\section*{Question}

\textbf{Why does the divergent term of the $\gamma$ model drop out, and where does $T_c\ge g/2\pi$ come from?}

In the $\gamma$ model electrons interact through $V(\Omega)=(g/|\Omega|)^\gamma$, where $\Omega$ is a bosonic Matsubara frequency. The Eliashberg sums contain a term with $\Omega=0$, which is infinite, and it appears both in the self-energy and in the pairing vertex. How can a finite transition temperature come out, let alone a lower bound on it?

I would like to see the smallest version of the problem that can be solved by hand, and how it compares with the full one. I want to assume $\gamma=1/3$ as a model of a metal at a nematic critical point, with FeSe$_{1-x}$S$_x$ in mind. Can I take $g/2\pi$ as an estimate of $T_c$ there?

\section*{Answer}

The smallest model keeps the pairing vertex at the two frequencies $\pm\pi T$. The divergent term cancels in it, and its transition temperature is $g/2\pi$ for every $\gamma$. This is a lower bound on the full $T_c$ and is its limit for $\gamma\to\infty$. At $\gamma=1/3$, however, the full $T_c$ is more than ten times as large.

\subsection*{Premises}

Set $\hbar=k_B=1$ and take $g>0$, $\gamma>0$. The fermionic frequencies are $\omega_m=\pi T(2m+1)$. The model is defined by the linearised Eliashberg equations for spin-singlet pairing, with a vertex $\Phi$ and a self-energy that depend on frequency alone, and with the same interaction in both equations:
\begin{equation}
\tilde\Sigma_m=\omega_m+\pi T\sum_n V_{m-n}\,\mathrm{sgn}\,\omega_n ,
\label{eq:sigma}
\end{equation}
\begin{equation}
\Phi_m=\pi T\sum_n V_{m-n}\,\frac{\Phi_n}{|\tilde\Sigma_n|}.
\label{eq:phi}
\end{equation}
Here $\tilde\Sigma_m$ is the frequency plus the self-energy. Since $\omega_m-\omega_n=2\pi T(m-n)$, the interaction is
\begin{equation}
V_k=\frac{K}{|k|^\gamma}\quad(k\ne0),\qquad K=\left(\frac{g}{2\pi T}\right)^{\gamma}.
\label{eq:K}
\end{equation}
The equal-frequency, or thermal, term is given an arbitrary finite value $V_0\ge0$, to be sent to infinity at the end. The sum in \eqref{eq:sigma} runs over $-M\le n\le M-1$ with $M\to\infty$, so the model has no upper frequency cutoff.

\subsection*{The self-energy at $\pm\pi T$}

Take $m\ge0$ and define $H_m=\sum_{k=1}^{m}k^{-\gamma}$, with $H_0=0$. Sort the terms $n\ne m$ of \eqref{eq:sigma} by the distance $k=|m-n|$. Those with $0\le n<m$ give $H_m$, those with $n>m$ give $H_{M-1-m}$, and those with $n<0$ give $-(H_{M+m}-H_m)$. Together,
\begin{equation}
\sum_{n\ne m}\frac{\mathrm{sgn}\,\omega_n}{|m-n|^\gamma}=2H_m-\sum_{k=M-m}^{M+m}k^{-\gamma}.
\end{equation}
The last sum has $2m+1$ terms, each of which tends to zero as $M\to\infty$. Hence
\begin{equation}
\tilde\Sigma_m=\pi T\,\bigl(2m+1+V_0+2KH_m\bigr),\qquad \tilde\Sigma_{-m-1}=-\tilde\Sigma_m .
\label{eq:self}
\end{equation}
The self-energy consists of the thermal part $\pi TV_0$ and a remainder $2\pi TKH_m$. \emph{The remainder vanishes at $\omega=\pm\pi T$.} Seen from $\omega_0=\pi T$, the frequencies $\omega_k$ and $\omega_{-k}$ are equally far away and have opposite signs, so they cancel in pairs.

\subsection*{The smallest model: two frequencies}

Keep $\Phi_0$ and $\Phi_{-1}$, set all other $\Phi_n$ to zero, and impose \eqref{eq:phi} at the two retained frequencies. The self-energy is still given by \eqref{eq:self}, so $|\tilde\Sigma_0|=|\tilde\Sigma_{-1}|=\pi T(1+V_0)$ and
\begin{equation}
\begin{pmatrix}\Phi_0\\ \Phi_{-1}\end{pmatrix}
=\frac{1}{1+V_0}\begin{pmatrix}V_0&K\\ K&V_0\end{pmatrix}
\begin{pmatrix}\Phi_0\\ \Phi_{-1}\end{pmatrix}.
\label{eq:two}
\end{equation}
The even and odd combinations $\Phi_{-1}=\pm\Phi_0$ have the eigenvalues
\begin{equation}
\kappa_\pm=\frac{V_0\pm K}{1+V_0}=1+\frac{\pm K-1}{1+V_0}.
\end{equation}
A nonzero solution needs an eigenvalue equal to 1. The odd combination has none, because $K>0$. The even one has $\kappa_+=1$ at $K=1$, that is, at the temperature
\begin{equation}
T_1=\frac{g}{2\pi}.
\label{eq:T1}
\end{equation}
The thermal term changes how steeply $\kappa_+$ passes through 1, but it leaves the crossing point where it is. The limit $V_0\to\infty$ is therefore harmless when taken after solving $\kappa_+=1$. Taken before, it would send both eigenvalues to 1 at every temperature and erase the condition.

\subsection*{The general statement}

The same cancellation works with any number of frequencies. Introduce the gap function $\Delta_m=\omega_m\Phi_m/\tilde\Sigma_m$ and the variable $x_m=\Phi_m/|\tilde\Sigma_m|=\Delta_m/|\omega_m|$. For $m\ge0$, equations \eqref{eq:phi} and \eqref{eq:self} give
\begin{equation}
\bigl(2m+1+V_0+2KH_m\bigr)x_m=V_0x_m+K\sum_{n\ne m}\frac{x_n}{|m-n|^\gamma}.
\end{equation}
The term $V_0x_m$ stands on both sides and drops out. The equation for the gap does not contain $V_0$ at all.

For an even-frequency gap, $x_{-m-1}=x_m$, the negative frequencies can be folded onto the positive ones. Dividing by $K$ leaves a real symmetric eigenvalue problem on the indices $m,n\ge0$:
\begin{equation}
Ax=\lambda Dx,\qquad \lambda=\frac1K=\left(\frac{2\pi T}{g}\right)^{\gamma},\qquad D_{mn}=(2m+1)\,\delta_{mn},
\label{eq:eig}
\end{equation}
\begin{equation}
A_{mn}=\begin{cases}
|m-n|^{-\gamma}+(m+n+1)^{-\gamma}, & m\ne n,\\[2pt]
(2m+1)^{-\gamma}-2H_m, & m=n.
\end{cases}
\label{eq:A}
\end{equation}
Neither matrix depends on temperature. Keep the $N$ lowest positive frequencies and call the largest eigenvalue $\lambda_N$. The highest temperature with a solution is then
\begin{equation}
T_N=\frac{g}{2\pi}\,\lambda_N^{1/\gamma},
\label{eq:TN}
\end{equation}
and I define the full transition temperature as $T_c=\lim_{N\to\infty}T_N$. The upper bound derived below shows that this limit is finite.

By the Rayleigh--Ritz principle, which applies because $A$ is symmetric and $D$ is positive definite,
\begin{equation}
\lambda_N=\max_{x\ne0}\frac{x^{\mathsf T}Ax}{x^{\mathsf T}Dx},
\label{eq:ritz}
\end{equation}
where $x$ vanishes for $m\ge N$. Raising $N$ enlarges the set of trial vectors, so $\lambda_N$ cannot decrease. The case $N=1$ is the two-frequency model, with $\lambda_1=A_{00}=1$. Therefore
\begin{equation}
T_c\ge\frac{g}{2\pi}\qquad\text{for every }\gamma>0 .
\label{eq:lower}
\end{equation}

The vanishing self-energy is what makes $A_{00}$ positive. For $m\ge1$ we have $H_m\ge1$, so $A_{mm}<0$, whereas $\lambda=1/K$ must be positive. No pair $\pm\omega_m$ other than the lowest can sustain a solution by itself.

\subsection*{Four frequencies, still in closed form}

Add the pair $\pm3\pi T$ and abbreviate $b=1+2^{-\gamma}$, $c=3^{-\gamma}$. Equation \eqref{eq:eig} becomes
\begin{equation}
\begin{pmatrix}1&b\\ b&c-2\end{pmatrix}\begin{pmatrix}x_0\\ x_1\end{pmatrix}
=\lambda\begin{pmatrix}x_0\\ 3x_1\end{pmatrix}.
\end{equation}
The determinant condition is $3\lambda^2-(1+c)\lambda+c-2-b^2=0$, with the larger root
\begin{equation}
\lambda_2=\frac{1+c+\sqrt{(5-c)^2+12b^2}}{6}.
\label{eq:lam2}
\end{equation}
The square root exceeds $5-c$, so $\lambda_2>1$ and the inequality \eqref{eq:lower} is strict at every finite $\gamma$. Although the second pair has no solution by itself, its coupling to the first raises the transition temperature.

The first row of the matrix equation gives the shape of the gap in this model:
\begin{equation}
\frac{\Delta_1}{\Delta_0}=\frac{3x_1}{x_0}=\frac{3(\lambda_2-1)}{b}.
\end{equation}
This ratio is 0.907 at $\gamma=1/3$ and 0.657 at $\gamma=2$. For $\gamma\to\infty$ we have $b\to1$ and $c\to0$, so $\lambda_2\to(1+\sqrt{37})/6$ and the ratio tends to $(\sqrt{37}-5)/2=0.541$. The second pair thus stays coupled at large $\gamma$. Indeed $3\pi T$ is as close to $\pi T$ as $-\pi T$ is, and both couple to it with the strength $K$.

\subsection*{An upper bound and the limit of large $\gamma$}

To prove that $T_c$ approaches $g/2\pi$ we need a bound from above. Let $u_n=1/|2n+1|$, which corresponds to a constant gap. The off-diagonal entries of $A$ are positive, and
\begin{equation}
2x_mx_n\le x_m^2\,\frac{u_n}{u_m}+x_n^2\,\frac{u_m}{u_n}.
\end{equation}
Inserting this in the quadratic form gives
\begin{equation}
x^{\mathsf T}Ax\le\sum_{m\ge0}(2m+1)\,x_m^2\,(Au)_m ,
\end{equation}
so by \eqref{eq:ritz} every $\lambda_N$ is at most $\sup_m(Au)_m$. Unfolding to both signs of frequency and summing by parts,
\begin{equation}
(Au)_m=\sum_{k\ge1}\frac{u_{m+k}+u_{m-k}}{k^\gamma}-2H_mu_m
=\sum_{L\ge1}S_m(L)\left[\frac1{L^\gamma}-\frac1{(L+1)^\gamma}\right],
\end{equation}
where
\begin{equation}
S_m(L)=\sum_{k=1}^{L}(u_{m+k}+u_{m-k})-2\min(L,m)\,u_m .
\end{equation}
There is no boundary term, since $S_m(L)$ grows logarithmically with $L$. The square brackets are positive, so row $m=0$ is the largest if $S_m(L)\le S_0(L)$. Two cases establish this.

\begin{itemize}
\item For $L\ge m$, $S_m(L)$ is the sum of the $2L+1$ consecutive values $u_{m-L},\dots,u_{m+L}$, minus $(2m+1)u_m=1$. The window centred on $m=0$ contains the $2L+1$ largest values of $u_n$.
\item For $L<m$, $S_m(L)$ is less than a sum of $2L$ values $u_n$ with distinct indices $n\ne0$. The sum of the $2L$ largest such values is $S_0(L)$.
\end{itemize}

It follows that $\lambda_N\le U(\gamma)$ for all $N$, with
\begin{equation}
U(\gamma)=(Au)_0=\sum_{k\ge1}\frac{4k^{1-\gamma}}{4k^2-1}=\sum_{j\ge0}\frac{\zeta(\gamma+1+2j)}{4^j}.
\label{eq:U}
\end{equation}
The last form comes from expanding in powers of $1/4k^2$, and $\zeta$ is the Riemann zeta function. The series converges for every $\gamma>0$, and we obtain
\begin{equation}
\frac{g}{2\pi}<\frac{g}{2\pi}\,\lambda_2^{1/\gamma}\le T_c\le\frac{g}{2\pi}\,U(\gamma)^{1/\gamma}.
\label{eq:both}
\end{equation}

At $\gamma=1$ the sum over $k$ telescopes to $U(1)=2$, and $U$ decreases with $\gamma$ towards its first term, $4/3$. For $\gamma\ge1$ the ratio $2\pi T_c/g$ therefore lies between 1 and $2^{1/\gamma}$, which proves
\begin{equation}
\lim_{\gamma\to\infty}T_c=\frac{g}{2\pi}.
\end{equation}
The eigenvalue itself does not tend to 1: its lower and upper bounds tend to $(1+\sqrt{37})/6=1.180$ and $4/3$. The two-frequency temperature becomes correct because the power $1/\gamma$ in \eqref{eq:TN} sends any such fixed factor to 1.

The upper bound also shows why the small model must keep the complete self-energy. If the sum in \eqref{eq:sigma} were cut to $n=0,-1$ as well, the contribution of $-\pi T$ would lose its partner at $3\pi T$, leaving $\tilde\Sigma_0=\pi T(1+V_0-K)$. The condition would become $K=1/2$, or $T=2^{1/\gamma}g/2\pi$. Since $U(\gamma)<2$ for $\gamma>1$, that temperature lies above $T_c$ throughout this range and is no lower bound.

\subsection*{Numbers}

The table lists $T_N/g$. The first two rows are the closed forms \eqref{eq:T1} and \eqref{eq:lam2} with \eqref{eq:TN}. The next three come from diagonalising \eqref{eq:eig} numerically, and the last is the upper bound in \eqref{eq:both}.

\begin{center}
\begin{tabular}{lccc}
\hline
 & $\gamma=1/3$ & $\gamma=2$ & $\gamma=10$\\
\hline
$N=1$ & 0.1592 & 0.1592 & 0.1592\\
$N=2$ & 0.5838 & 0.1796 & 0.1618\\
$N=4$ & 1.1889 & 0.1825 & 0.1619\\
$N=16$ & 2.3858 & 0.1827 & 0.1619\\
$N=32$ & 2.8427 & 0.1827 & 0.1619\\
upper bound & 9.9811 & 0.1978 & 0.1638\\
\hline
\end{tabular}
\end{center}

At $\gamma=10$ the last two rows place $T_c$ between 1.7 and 2.9 per cent above $g/2\pi$.

At $\gamma=2$ the results for $N=16$ and $N=32$ agree in all four decimals, giving the numerical value
\begin{equation}
T_c= 0.1827\,g\qquad(\gamma=2).
\end{equation}
Two frequencies supply 87.1 per cent of this value, and four supply 98.3 per cent.

At $\gamma=1/3$ the sequence is still rising at $N=32$, so that entry serves as a lower bound. The limiting eigenvalue lies between $\lambda_{32}=2.61$ and $U(1/3)=3.97$. The power $1/\gamma$ now cubes it, and $T_c$ exceeds $g/2\pi$ by a factor between 17.9 and 62.7.

For a temperature scale, take the nematic model metal with the assumed exponent $\gamma=1/3$ and an assumed coupling $g=1$ meV. Two frequencies give 1.85 K, four give 6.78 K, and the full $T_c$ lies between 33.0 K and 116 K. These temperatures belong to the model, since no property of FeSe$_{1-x}$S$_x$ has entered them. At $\gamma=1/3$ the lowest pair of frequencies guarantees a pairing instability at or above $g/2\pi$, but as an estimate of the model's $T_c$ that value is too low by more than a factor of ten.

The plot below shows $T_N/g$ against $\gamma$ on logarithmic axes for $N=1$, 2, 4 and 16, together with the upper bound in \eqref{eq:both}; the full $T_c$ lies between that bound and the $N=16$ curve. At large $\gamma$ all the curves close in on the two-frequency value $g/2\pi$. Towards $\gamma=1/3$ they fan out far above it, because the higher frequencies raise the transition temperature more and more.

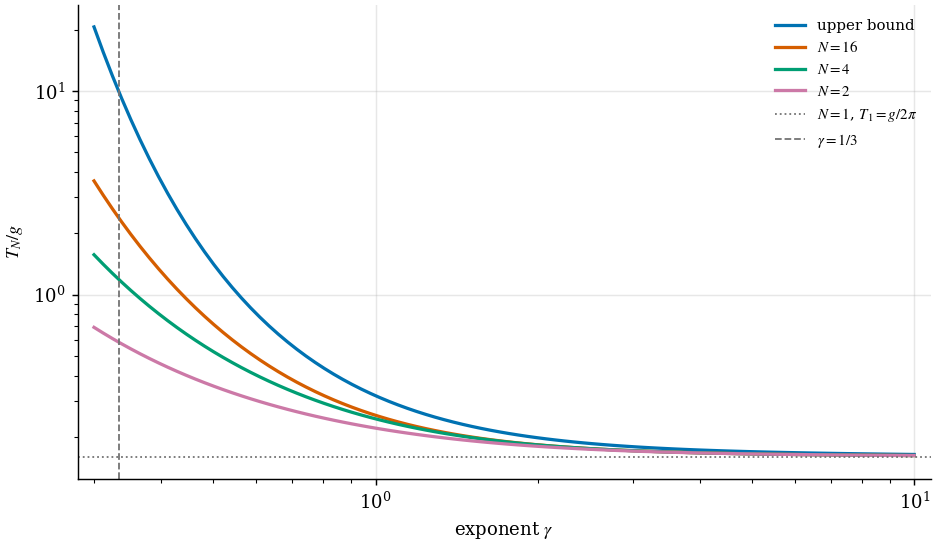

